Angular law for the piezoresistive shift around a via

RESULT

On the (001) surface, around a via of radius a, at r > a:

Δρ/ρ = −S_s (a/r)² [(π11 − π12) cos 2φ cos 2β + π44 sin 2φ sin 2β]

Δμ/μ = −Δρ/ρ to first order in the stress, at fixed carrier density.

φ: angle of the channel from [100].
β: angle of the device position from [100], seen from the via axis.
S_s: signed strength of the surface stress, σ_r = −σ_θ = −S_s (a/r)².

CONVENTIONS

• x = [100], y = [010], z = [001]. The surface is z = 0. Angles run from x towards y.
• Tensile stress is positive. Pressure p is positive in compression.
• Shear components are tensor components: σ_xy, Δρ_xy.
• π44 is defined by Δρ_xy/ρ = π44 σ_xy, without a factor 2.
• ρ without indexes is the unstressed resistivity. Square symmetry makes it the same for every direction in the plane.
• ΔT = T − T0, where T0 is the stress-free temperature.

PREMISES

P1. Via and substrate are linear elastic and isotropic, with the same Young modulus E and Poisson ratio ν. They are bonded at r = a.
P2. The substrate is a half-space. The via is a circular column that runs from the surface down without end.
P3. The temperature is uniform. The expansion coefficients α_v (via) and α_s (substrate) are constant between T0 and T.
P4. The surface is free of traction. The channel lies at the surface, and the device is small enough to be treated as a point.
P5. The resistivity change is linear in the stress. The electrical response has the symmetry of a square in the (001) plane, with mirrors across x = 0 and x = y.
P6. The carrier density is fixed.

Steps 1 and 2 find the stress and the sign of S_s. Steps 3 to 6 give the angular law.

STEP 1. STRESS FAR BELOW THE SURFACE

Measure displacement from the freely expanded substrate. The via then has the misfit strain

ε_T = (α_v − α_s) ΔT.

Far below the surface nothing depends on z. The unbounded substrate fixes the axial strain at zero. Radial equilibrium, with regularity at r = 0 and decay at large r, gives

via: u = C r
substrate: u = C a²/r

The two agree at r = a, as bonding requires.

Let G = E/[2(1 + ν)] and λ = Eν/[(1 + ν)(1 − 2ν)].

Substrate: the strains are ε_r = −C a²/r² and ε_θ = +C a²/r². Their sum is zero, so the λ term drops out:

σ_r = −σ_θ = −2GC (a/r)², σ_z = 0.

Via: the elastic strain is total strain minus misfit. Its components are C − ε_T (twice) and −ε_T. Hooke's law gives

σ_r = 2(λ + G) C − (3λ + 2G) ε_T
σ_z = 2λC − (3λ + 2G) ε_T

Radial traction is continuous at r = a:

−2GC = 2(λ + G) C − (3λ + 2G) ε_T
⇒ C = (3λ + 2G) ε_T / [2(λ + 2G)]

Insert λ and G:

3λ + 2G = E/(1 − 2ν)
λ + 2G = E(1 − ν)/[(1 + ν)(1 − 2ν)]
⇒ C = (1 + ν) ε_T / [2(1 − ν)]

The axial stress in the via follows from (3λ + 2G) ε_T = 2(λ + 2G) C:

σ_z = 2λC − 2(λ + 2G) C = −4GC.

STEP 2. STRESS AT THE FREE SURFACE

Cut the deep solution at z = 0. The cut carries the normal stress −4GC over the disc r < a and no other traction. P4 demands a free surface. So add a half-space solution with surface stress σ_zz = +4GC on the disc and zero elsewhere. This is a uniform pressure

p = −4GC.

Point load first. By Boussinesq's solution, a force P pressing into an isotropic half-space gives, at surface distance R, the radial displacement

u_R = −K/R, K = (1 − 2ν)(1 + ν) P/(2πE).

The surface strains are

ε_R = du_R/dR = K/R²
ε_θ = u_R/R = −K/R²

Their sum is zero. With σ_zz = 0, Hooke's law then makes ε_zz zero as well. The trace vanishes and stress is 2G times strain:

σ_R = −σ_θ = 2GK/R² = (1 − 2ν) P/(2πR²).

Now the disc. The point-load displacement is −K times the gradient of ln R. Its Cartesian strains are second derivatives of ln R. As functions of the load point, these are harmonic in the plane away from the field point. For r > a the field point lies outside the disc. The mean value theorem then replaces the disc average by the value at the centre. The whole force P = πa²p acts as if it sat on the axis:

σ_r = −σ_θ = (1 − 2ν) p a²/(2r²) = −2GC (1 − 2ν)(a/r)².

Add the deep solution:

σ_r = −2GC [1 + (1 − 2ν)] (a/r)² = −4GC (1 − ν)(a/r)².

Since 4GC(1 − ν) = E ε_T:

σ_r = −σ_θ = −S_s (a/r)², S_s = E (α_v − α_s) ΔT.

Three consequences:

• The Poisson ratio has cancelled.
• The hoop stress is the exact opposite of the radial stress, so σ_r + σ_θ = 0.
• For α_v > α_s and cooling (ΔT < 0), S_s is negative. The radial stress in the substrate is then tensile and the hoop stress compressive.

STEP 3. STRESS IN CRYSTAL AXES

Write s = σ_r = −S_s (a/r)². At the device the radial unit vector is (cos β, sin β) and the hoop unit vector is (−sin β, cos β). The stress tensor is s times the radial dyad minus s times the hoop dyad:

σ_xx = s (cos²β − sin²β) = s cos 2β
σ_yy = s (sin²β − cos²β) = −s cos 2β
σ_xy = s (cos β sin β + sin β cos β) = s sin 2β

The free surface has σ_zz = σ_xz = σ_yz = 0. No other component enters.

The double angle arises here: a half turn of the radial vector restores the dyad, and a quarter turn swaps radial and hoop directions, which reverses the sign of the stress.

STEP 4. RESISTIVITY TENSOR

Let D_ij = Δρ_ij/ρ for i, j in the plane. By P5, D is a linear function of σ_xx, σ_yy and σ_xy.

Mirror x → −x. It reverses σ_xy and D_xy and keeps the diagonal components. Hence D_xx and D_yy contain no σ_xy, and D_xy contains σ_xy alone.

Mirror x ↔ y. It swaps σ_xx with σ_yy and D_xx with D_yy. Hence the two diagonal rows share their coefficients:

D_xx = π11 σ_xx + π12 σ_yy
D_yy = π12 σ_xx + π11 σ_yy
D_xy = π44 σ_xy

Insert step 3:

D_xx = s (π11 − π12) cos 2β
D_yy = −s (π11 − π12) cos 2β
D_xy = s π44 sin 2β

STEP 5. PROJECTION ON THE CHANNEL

The channel has the unit vector n = (cos φ, sin φ). A current density J along n needs a field whose component along n is J (n·ρ·n). The relative change of this resistivity is

Δρ/ρ = n·D·n = D_xx cos²φ + D_yy sin²φ + 2 D_xy sin φ cos φ.

The factor 2 comes from the equal terms xy and yx. Since D_yy = −D_xx,

Δρ/ρ = D_xx cos 2φ + D_xy sin 2φ
= s [(π11 − π12) cos 2φ cos 2β + π44 sin 2φ sin 2β].

With s = −S_s (a/r)² this is the stated law.

STEP 6. MOBILITY

Two electrical conditions can define the channel conductivity.

(a) No transverse current: conductivity = 1/(n·ρ·n) = (1/ρ)/(1 + n·D·n).
(b) No transverse field: conductivity = n·ρ⁻¹·n, with inverse tensor (1/ρ)(1 + D)⁻¹.

Expand both to first order in D:

(a) (1/ρ)(1 − n·D·n)
(b) (1/ρ)(1 − n·D·n)

They agree at this order. The conductivity is charge × carrier density × mobility. With the density fixed by P6,

Δμ/μ = −Δρ/ρ
= S_s (a/r)² [(π11 − π12) cos 2φ cos 2β + π44 sin 2φ sin 2β].

STEP 7. READING THE LAW

Relative angle. Product formulas for the cosines and sines turn the bracket into

½(π11 − π12 + π44) cos 2(β − φ) + ½(π11 − π12 − π44) cos 2(β + φ).

If π44 = π11 − π12, the second term vanishes and the angle between channel and radius suffices. Otherwise the crystal orientation matters too.

Quarter turn. β → β + π/2 reverses the sign of the shift. The average over a full circle at fixed r and φ is therefore zero.

Channel along [100], φ = 0:

Δμ/μ = S_s (a/r)² (π11 − π12) cos 2β.

Channel along [110], φ = π/4:

Δμ/μ = S_s (a/r)² π44 sin 2β.

Here π11 and π12 drop out. With θ = β − π/4, the angle of the position from the channel direction, sin 2β = cos 2θ.

Signs for [110], with π44 > 0 and S_s < 0:

• Device ahead of the via along the channel direction, θ = 0: mobility falls.
• Device beside the via, θ = π/2: mobility rises by the same fraction at the same r.
• Device on the [100] or [010] line through the via axis: no first-order shift.

Check through stresses along and across the [110] channel. Let these normal stresses be σ_L and σ_T. The part of the stress that they carry is

σ_xx = σ_yy = (σ_L + σ_T)/2, σ_xy = (σ_L − σ_T)/2.

A shear stress in the channel frame adds σ_xx = −σ_yy and no σ_xy. At φ = π/4 its contributions to D_xx and D_yy cancel in the projection. So

Δρ/ρ = π_L σ_L + π_T σ_T
π_L = (π11 + π12 + π44)/2
π_T = (π11 + π12 − π44)/2

Around the via σ_L = s cos 2θ and σ_T = −s cos 2θ. The sum is (π_L − π_T) s cos 2θ = π44 s cos 2θ, as before.

Contour of equal shift. For [110], the magnitude |Δμ/μ| equals a chosen k at

r_k = a √(|S_s π44 sin 2β| / k),

provided r_k > a. At the same β the magnitude falls as 1/r², so it is smaller than k for r > r_k.

NUMERICAL ILLUSTRATION: P-CHANNEL ALONG [110] NEAR A COPPER VIA

The model via has copper's expansion coefficient and, by P1, the elastic constants of the substrate. The shift below belongs to this model.

Compiled value:
α_v = 16.5 ppm/K for copper at 293 K (Kaye and Laby Online), held constant by P3.

Assumed model parameters:
α_s = 2.5 ppm/K
E = 150 GPa
T0 = 500 K
π11 = 0.07 GPa⁻¹
π12 = −0.01 GPa⁻¹
π44 = 1.4 GPa⁻¹

Given conditions:
T = 300 K
a = 2.5 µm
r = 10 µm
β = 60°, φ = π/4

Strength of the surface stress:
ΔT = −200 K
S_s = E (α_v − α_s) ΔT = −420 MPa

Stress at the device:
σ_r = −S_s (a/r)² = 26.2 MPa, tensile
σ_θ = −26.2 MPa, compressive

Angular factor:
sin 2β = 0.866

Resistivity and mobility:
Δρ/ρ = π44 σ_r sin 2β = 3.18 %
Δμ/μ = −Δρ/ρ = −3.18 %

The mobility falls. For a chosen limit k = 1 % at the same β, the contour lies at r_k = 17.8 µm. The device sits inside it, so its shift exceeds the limit.

Δμ/μ is plotted against β for channels along [110] and [100], with r = 10 µm, a = 2.5 µm, ΔT = −200 K and the material parameters above held fixed. Both curves change sign after a quarter turn, but the [110] channel swings by ±3.67 % and the [100] channel by only ±0.21 %.

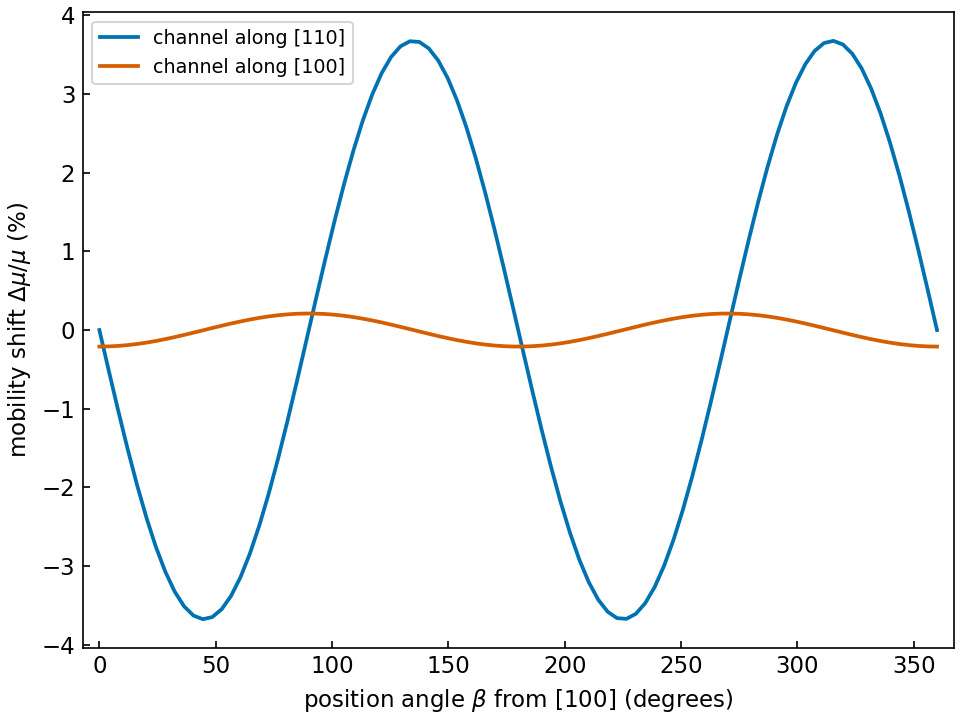

